# Charge self-regulation in the bonding-antibonding model

## Model and statement

The system is a model transition-metal impurity on the In site of InP. Its d orbitals hybridise with host orbitals on the neighbouring atoms.

Premises and conventions:

- Each d spin orbital $|d\rangle$ of energy $E_d$ couples to one host spin orbital $|p\rangle$ of energy $E_p$, with $\langle d|p\rangle=0$ and $\langle d|H|p\rangle=V>0$. There are $g$ identical pairs.
- $V$ and $E_p$ are fixed: the atoms do not move when charge is added.
- Each pair gives a bonding state $|B\rangle$ and an antibonding state $|A\rangle$, separated by $\Delta E>0$. The d weight of $|A\rangle$ is $w$; that of $|B\rangle$ is $1-w$, with $0<w<1$.
- All $g$ bonding states are filled. The antibonding states, which serve as gap states, hold $m$ electrons, $0\le m<g$. In this mean-field model $m$ is a continuous mean occupation.
- $n_d$ counts the d electrons in these pairs:
$$n_d=g(1-w)+mw=g-(g-m)w .\tag{1}$$
- The d level rises with the d charge, with constant $U\ge 0$:
$$E_d=E_0+Un_d .\tag{2}$$
Any d electrons in orbitals without a host partner are fixed in number, and their effect is contained in $E_0$.

**Result.** At the self-consistent solution
$$\boxed{\frac{dn_d}{dm}=\frac{w}{1+S},\qquad S=\frac{2U(g-m)\,w(1-w)}{\Delta E}}\tag{3}$$

An electron added at fixed $w$ would raise $n_d$ by $w$. The factor $1/(1+S)$ is the self-regulation.

## Derivation 1: eigenstates and feedback

**Step 1: the weight.** Let $\delta=E_d-E_p$. The matrix
$$H=\begin{pmatrix}E_d&V\\V&E_p\end{pmatrix}$$
has eigenvalues
$$E_\pm=\frac{E_d+E_p}{2}\pm\frac{\Delta E}{2},\qquad \Delta E=\sqrt{\delta^2+4V^2}.$$
By the Hellmann-Feynman theorem the d weight of the upper state is
$$w=\frac{\partial E_+}{\partial E_d}=\frac12\left(1+\frac{\delta}{\Delta E}\right).\tag{4}$$
Hence
$$w(1-w)=\frac14\left(1-\frac{\delta^2}{\Delta E^2}\right)=\frac{V^2}{\Delta E^2}.\tag{5}$$

**Step 2: response of the weight.** Differentiate (4) at fixed $V$ and $E_p$:
$$\frac{dw}{dE_d}=\frac12\left(\frac1{\Delta E}-\frac{\delta^2}{\Delta E^3}\right)=\frac{2V^2}{\Delta E^3}=\frac{2w(1-w)}{\Delta E}.\tag{6}$$
This is positive: raising the d level moves d character from the bonding to the antibonding state.

**Step 3: a unique solution.** Insert (2) and (4) into (1). The self-consistent $n_d$ is a zero of
$$f(n_d)=n_d-g+(g-m)\,w(E_0+Un_d).$$
Now $f(m)=-(g-m)(1-w)<0$ and $f(g)=(g-m)w>0$, with $w$ taken at the respective argument. By (6), $f'=1+S\ge1$. There is therefore one zero, and it is a differentiable function of $m$.

**Step 4: close the loop.** Differentiate (1) along the solution:
$$\frac{dn_d}{dm}=w-(g-m)\frac{dw}{dE_d}\,U\,\frac{dn_d}{dm}=w-S\,\frac{dn_d}{dm}.$$
Collecting terms gives (3). The minus sign is the feedback: the added charge raises $E_d$, and the $g$ filled bonding states lose more d weight than the $m$ antibonding electrons gain.

## Derivation 2: minimum of the total energy

This route takes the d charge itself as the variable and solves no eigenvalue problem.

**Step 1: the energy.** Take trial orbitals with a common weight $w$:
$$|A\rangle=\sqrt w\,|d\rangle+\sqrt{1-w}\,|p\rangle,\qquad |B\rangle=\sqrt{1-w}\,|d\rangle-\sqrt w\,|p\rangle .$$
The coupling contributes $+2V\sqrt{w(1-w)}$ per antibonding electron and the opposite amount per bonding electron, in total $-2V(g-m)\sqrt{w(1-w)}$. From (1),
$$(g-m)w=g-n_d,\qquad (g-m)(1-w)=n_d-m .$$
Thus $w$ can be eliminated. With the mean-field repulsion $Un_d^2/2$ the energy is
$$\mathcal E(n_d,m)=E_0n_d+\tfrac12Un_d^2+E_p(g+m-n_d)-2V\sqrt{(g-n_d)(n_d-m)} .\tag{7}$$

**Step 2: the minimum.** Write $a=g-n_d$ and $b=n_d-m$, so that $a+b=g-m$. Then
$$\frac{\partial\mathcal E}{\partial n_d}=E_0+Un_d-E_p-V\,\frac{a-b}{\sqrt{ab}} .\tag{8}$$
The second derivatives are
$$\frac{\partial^2\mathcal E}{\partial n_d^2}=U+C,\qquad C=\frac{V(a+b)^2}{2(ab)^{3/2}},\tag{9}$$
$$\frac{\partial^2\mathcal E}{\partial n_d\,\partial m}=-\frac{V(a+b)}{2a^{1/2}b^{3/2}}=-\frac{a}{a+b}\,C=-wC .\tag{10}$$
Since $U+C>0$, $\mathcal E$ is strictly convex in $n_d$. Its slope (8) runs from $-\infty$ at $n_d\to m$ to $+\infty$ at $n_d\to g$. There is one minimum, and it lies inside the interval.

**Step 3: motion of the minimum.** The condition $\partial\mathcal E/\partial n_d=0$ holds for every $m$. Differentiating it along the minimum gives
$$\frac{dn_d}{dm}=-\frac{\partial^2\mathcal E/\partial n_d\partial m}{\partial^2\mathcal E/\partial n_d^2}=\frac{wC}{U+C}=\frac{w}{1+U/C}.\tag{11}$$
Here $C$ is the stiffness of the bonds against a change of d charge.

**Step 4: stiffness and splitting.** With $a=(g-m)w$ and $b=(g-m)(1-w)$,
$$C=\frac{V}{2(g-m)[w(1-w)]^{3/2}} .$$
At the minimum, (8) gives $E_d-E_p=V(2w-1)/\sqrt{w(1-w)}$. The matrix element
$$\langle B|H|A\rangle=(E_d-E_p)\sqrt{w(1-w)}+V(1-2w)$$
then vanishes, so the trial orbitals are the eigenstates. Their splitting is
$$\Delta E=(E_d-E_p)(2w-1)+4V\sqrt{w(1-w)}=\frac{V}{\sqrt{w(1-w)}} .$$
Therefore
$$C=\frac{\Delta E}{2(g-m)w(1-w)},\qquad \frac UC=S,$$
and (11) becomes (3).

## What each route assumes

Both routes assume identical two-orbital pairs, fixed $V$ and $E_p$, filled bonding states and a mean-field d level.

- **Derivation 1** needs the eigenstates of $H$ and the level rule (2). It needs no total energy. For a nonlinear rule $E_d(n_d)$ with non-negative slope, Step 4 holds with $U$ replaced by the local slope $dE_d/dn_d$.
- **Derivation 2** needs the energy (7) and its minimum over a common weight $w$. Rule (2) enters as the derivative of the d part of (7). In return, the route also yields electron-addition energies.

## When the regulation is strong

For $U>0$, (3) implies
$$\frac{dn_d}{dm}<\frac wS=\frac{\Delta E}{2U(g-m)(1-w)} .\tag{12}$$
So $dn_d/dm\ll1$ follows if $U(g-m)(1-w)\gg\Delta E$. The condition $U\gg\Delta E$ suffices when $(g-m)(1-w)$ is of order one or larger. Here $w$ and $\Delta E$ are the self-consistent values.

The pairs hold $g+m$ electrons in total, so the host orbitals receive the fraction $1-dn_d/dm$ of each infinitesimal addition.

## Consequence for charge transition levels

Let $\mathcal E^*(m)$ be the minimum of (7). Because $\partial\mathcal E/\partial n_d=0$ there,
$$\frac{d\mathcal E^*}{dm}=\frac{\partial\mathcal E}{\partial m}=E_p+V\sqrt{\frac{w}{1-w}}=E_+ .$$
By (4), $dE_+/dm=wU\,dn_d/dm$, hence
$$\frac{d^2\mathcal E^*}{dm^2}=\frac{Uw^2}{1+S} .\tag{13}$$
At frozen $w$ the energy is quadratic in $m$ with curvature $Uw^2$. Self-regulation divides this curvature by $1+S$.

The level for adding one electron is $\varepsilon(m\to m+1)=\mathcal E^*(m+1)-\mathcal E^*(m)$. Two successive levels around $m$ are separated by
$$\Delta\varepsilon=\mathcal E^*(m+1)+\mathcal E^*(m-1)-2\mathcal E^*(m).$$

## Numbers for the model impurity

Assumed parameters: $g=6$, $U=6$ eV, $V=1.5$ eV, $E_p-E_0=21$ eV, and a central occupation $m=2$. The results belong to this model.

| $m$ | $n_d$ | $w$ | $\Delta E$ (eV) | $dn_d/dm$ |
|---|---|---|---|---|
| 1 | 3.50 | 0.500 | 3 | 0.0833 |
| 2 | 3.60 | 0.600 | 3.06 | 0.126 |
| 3 | 3.78 | 0.741 | 3.43 | 0.246 |

At the central occupation $S=3.76$. Across the table two electrons enter the antibonding states. The d charge grows by 0.276, and the host orbitals take the remaining 1.72.

The self-consistent d charge is almost flat at small $m$ and steepens as the antibonding states fill. The plot shows $n_d$ against $m$ at fixed $g=6$, $U=6$ eV, $V=1.5$ eV and $E_p-E_0=21$ eV, with a straight line for $w$ frozen at its self-consistent value for $m=2$. The two curves cross at this occupation, where the self-consistent one has the smaller slope.

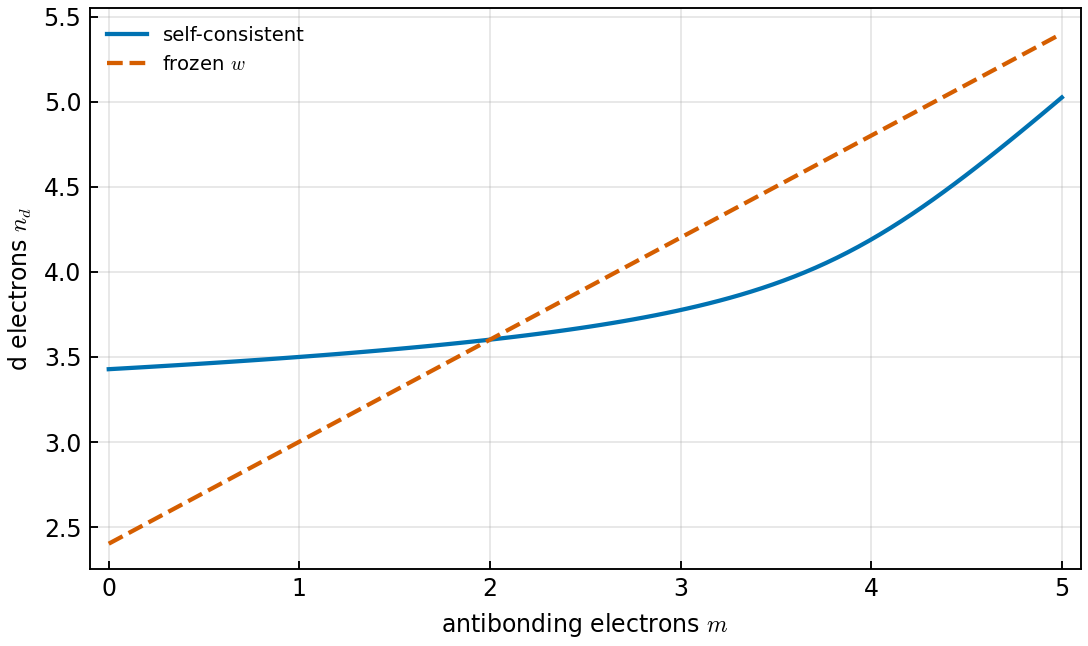

The separation of the two addition levels is $\Delta\varepsilon=0.485$ eV. With $w$ frozen at its central value it would be $Uw^2=2.16$ eV. The band gap of InP is 1.35 eV at 300 K (compiled value, Wing 2021). The regulated separation is smaller than this gap; the frozen one is larger.

A common shift of $E_0$ and $E_p$ moves both levels equally and leaves their separation unchanged. With self-regulation, a suitable shift therefore places both levels of the model in a gap of this width. With frozen orbitals no shift does.